# When does a finite chain become a lead?

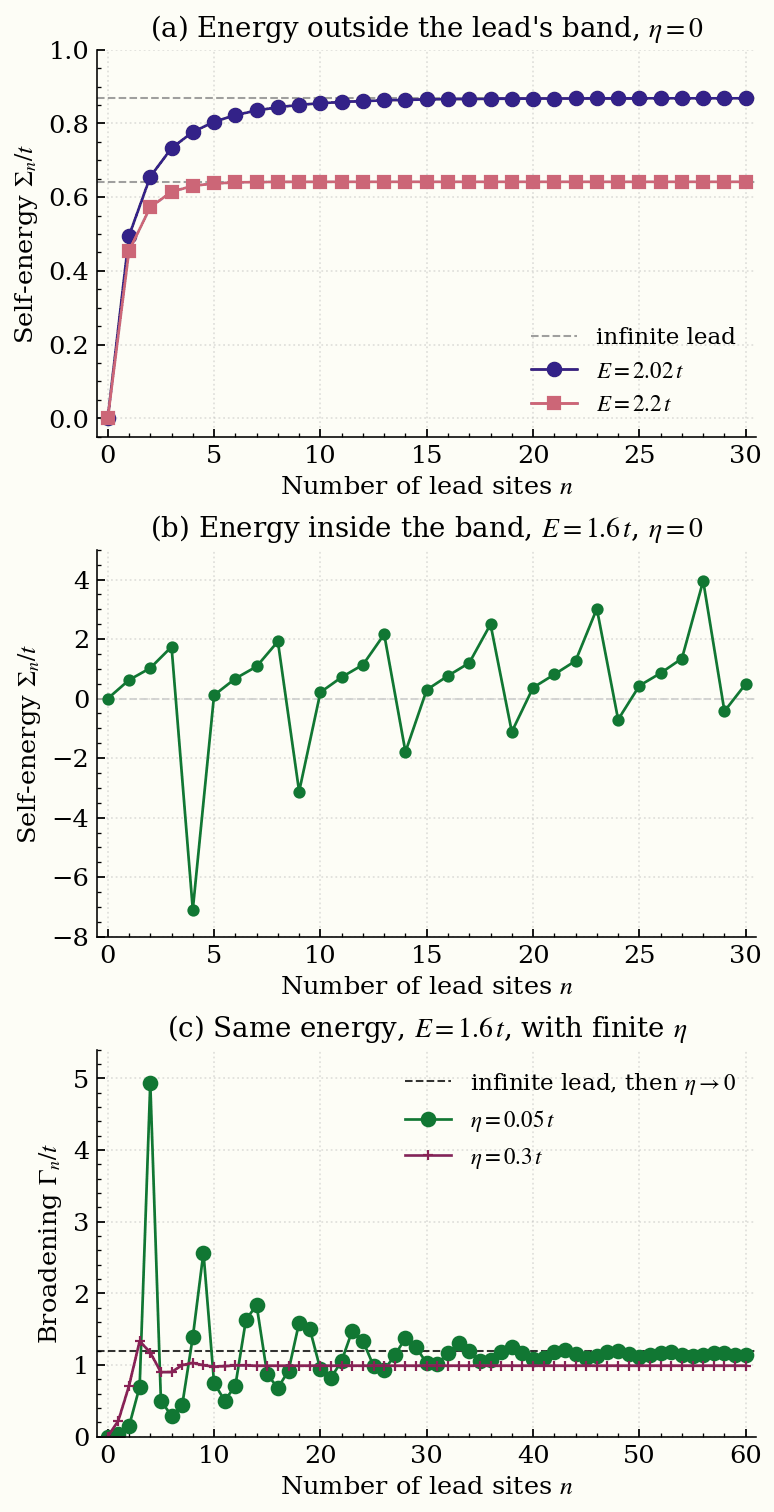

Take a chain of $n$ sites with on-site energy zero and nearest-neighbour hopping of magnitude $t$, coupled to a device by the same hopping. Its effect on the device at energy $E$ is a self-energy $\Sigma_n$. Adding one site at the device end gives

$$\Sigma_n=\frac{t^2}{E-\Sigma_{n-1}},\qquad \Sigma_0=0 .$$

Every point in the figure follows from this rule. An infinite lead must be a fixed point, since one more site changes nothing: $\Sigma^2-E\Sigma+t^2=0$.

## Real energies: settling or cycling

Outside the band, $|E|>2t$, the fixed points are real. Differentiating the rule shows that a small error near a fixed point is multiplied by $(\Sigma/t)^2$ per added site. Square the heights of the dashed lines in (a): about three quarters of the error survives each step for the blue points, but only about two fifths for the salmon ones. The wave in the lead is evanescent, and it fades by $\Sigma/t$ per site both on the way to the far end and on the way back. Nearer the band edge it reaches further, so the chain must be longer.

Inside the band the fixed points are complex, $\Sigma=te^{\pm i\theta}$ with $E=2t\cos\theta$. The recursion starts at a real number and stays real, so it can never arrive. Instead,

$$\Sigma_n=t\,\frac{\sin n\theta}{\sin (n+1)\theta}.$$

This repeats whenever $n\theta$ advances by $\pi$. In (b), count the sites from one negative plunge to the next and call the number $p$. Then $2t\cos(\pi/p)\approx1.62t$, close to the actual $1.6t$. The small mismatch makes the pattern drift, so successive plunges become shallower. The deepest one occurs where a level of the isolated chain lies just above $E$. The chain has discrete levels and reflects everything, so it shifts the device's energies but provides no escape.

## Finite $\eta$: losing the echo

Replacing $E$ by $E+i\eta$ damps the wave in the lead. With $v=dE/dk=2t\sin\theta=1.2t$ ($k$ in radians per site), the echo from the far end has amplitude of about $e^{-2\eta n/v}$. It falls by a factor $e$ over $v/2\eta$ sites: 12 for $\eta=0.05t$, but only 2 for $\eta=0.3t$. That is why the green ripples in (c) outlast the dark red ones.

The broadening $\Gamma_n=-2\,\mathrm{Im}\,\Sigma_n$ now has a plateau, but strong damping also moves it. Compare the level where the dark red crosses settle with the dashed line: the loss is roughly a sixth. A smaller $\eta$ reduces this bias and demands a longer chain. The exact broadening therefore needs the limits in a fixed order: first $n\to\infty$, so that no echo returns, then $\eta\to0$. In the reverse order one is back in (b), where $\Sigma_n$ is real and $\Gamma_n=0$ at every length.